# How weak must the coupling be for one-percent accuracy?

Two coupled orbitals of a model atom share one bath level. The level couples to the first orbital with strength $v$ and to the second with $+v$ or $-v$. Switching that sign changes the free energy by $4v^2R$. A simple formula takes $R$ from the isolated atom, as the net area under a curve in panel (a); exact diagonalization gives the full $R$. Curves A, B and C belong to bath levels at $+4t$, $-t$ and $+t$, where $t$ is the hopping between the orbitals, at temperature $t/3$. Panel (c) marks a 5 percent tolerance. Its curves also contain the limit for 1 percent.

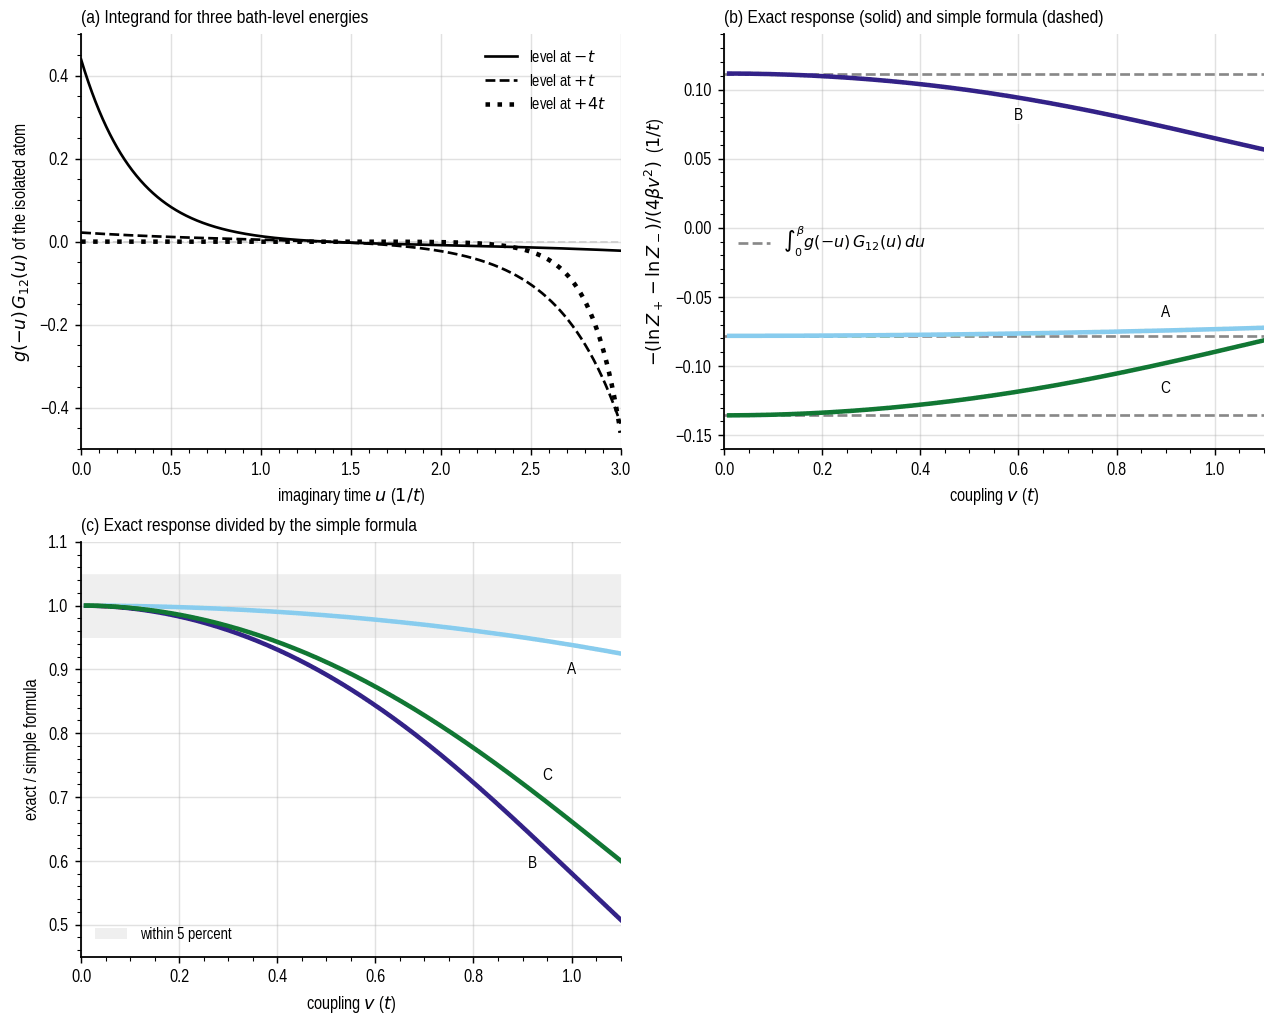

## From 5 percent to 1 percent

Reversing both couplings together only redefines the sign of the bath state, so $R$ is even in $v$. The first error of the simple formula therefore grows as $v^2$, and a five times smaller error needs a coupling smaller by $\sqrt5\approx2.24$:

$$v_{1\%}\approx \frac{v_{5\%}}{\sqrt5}.$$

Read $v_{5\%}$ where a curve leaves the grey band through its lower edge:

- **B:** $(0.34\pm0.01)\,t$, so $v_{1\%}\approx(0.152\pm0.005)\,t$.
- **A:** $(0.90\pm0.02)\,t$, so $v_{1\%}\approx(0.40\pm0.01)\,t$.

The crossing of C gives its limit in the same way.

The square law can be tested on B. Doubling the coupling to $0.68\,t$ should quadruple the error; compare the height of the curve there with $1-4\times0.05$.

## The usable range

For all three levels, the isolated atom suffices up to about $0.15\,t$ at 1 percent and $0.34\,t$ at 5 percent. With the level at $+4t$ alone, the ranges are about 2.6 times wider. Beyond them, the simple formula overstates the size of the free-energy change throughout the plotted range. These limits hold for this atom and temperature; another bath level needs its own crossing.